The heights at the right edge of panel (b) aren't quadratic coefficients for each $s$. A coefficient in the small-$\nu$ expansion has to be read at $\nu\to0$. Follow the four curves back to the left axis: only one keeps a finite height. For the three with $s>0$ the $\nu^2$ term is absent, and the useful information is in how steeply they leave the origin. That slope gives you something the figure doesn't plot: the size of the exchange hole.

Here $F$ multiplies the uniform-gas exchange energy per electron, the interaction is $\operatorname{erfc}(\omega u)/u$ at electron separation $u$, and $s=|\nabla n|/(2k_Fn)$ for density $n$ and Fermi wave number $k_F$. The curves come from the closed-form Henderson–Janesko–Scuseria model hole, with its damping adjusted so that $F(s,0)$ is the PBE factor.

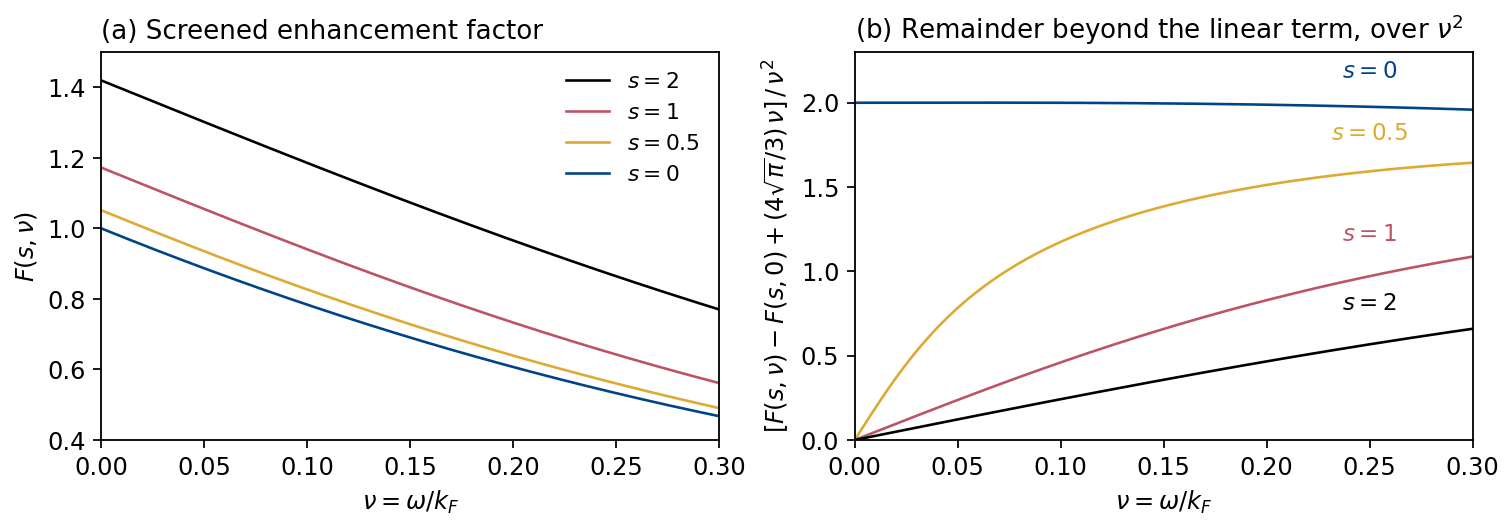

The series of $\operatorname{erfc}(\nu y)$, with $y=k_Fu$, has only odd powers after the constant. Its linear term measures the hole's charge, which is fixed at $-1$; that is why the curves in (a) all start with the same slope. The cubic term measures the mean square distance between the electron and its hole:

$$F(s,\nu)=F(s,0)-\frac{4\sqrt\pi}{3}\nu+c_3\nu^3+\dots,\qquad c_3=\frac{4\sqrt\pi}{9}\,\langle y^2\rangle .$$

Panel (b) has the linear term removed and the rest divided by $\nu^2$, so a curve with $s>0$ starts as $c_3\nu$.

Take $s=1$. At $\nu=0.05$ the salmon curve is at about 0.24, and it is still nearly straight there, so $c_3\approx0.24/0.05=4.8$. Then

$$\langle y^2\rangle\approx\frac{4.8}{0.788}\approx6.1,\qquad u_{\rm rms}\approx\frac{2.5}{k_F}.$$

Now do the same with the black curve. The radius changes by the square root of the ratio of the two slopes, so you can see at once which hole is more compact, and by roughly how much.

For $s=0.5$, use the tangent at the origin: the yellow curve bends early, and a chord out to $\nu=0.05$ underestimates $c_3$. Its steep start means a wide hole, although the gradient has barely changed $F(s,0)$.

The blue curve completes the sequence. At $s=0$ the model hole has an undamped $y^{-4}$ tail, so $\langle y^2\rangle$ diverges and no cubic coefficient of this kind exists. The tail produces a true $\nu^2$ term instead, whose coefficient is the blue intercept. The uniform gas has the same average tail and the same coefficient. For $s>0$, however, the radii you extract belong to the model hole: matching PBE energies doesn't guarantee the second moment of the exact one.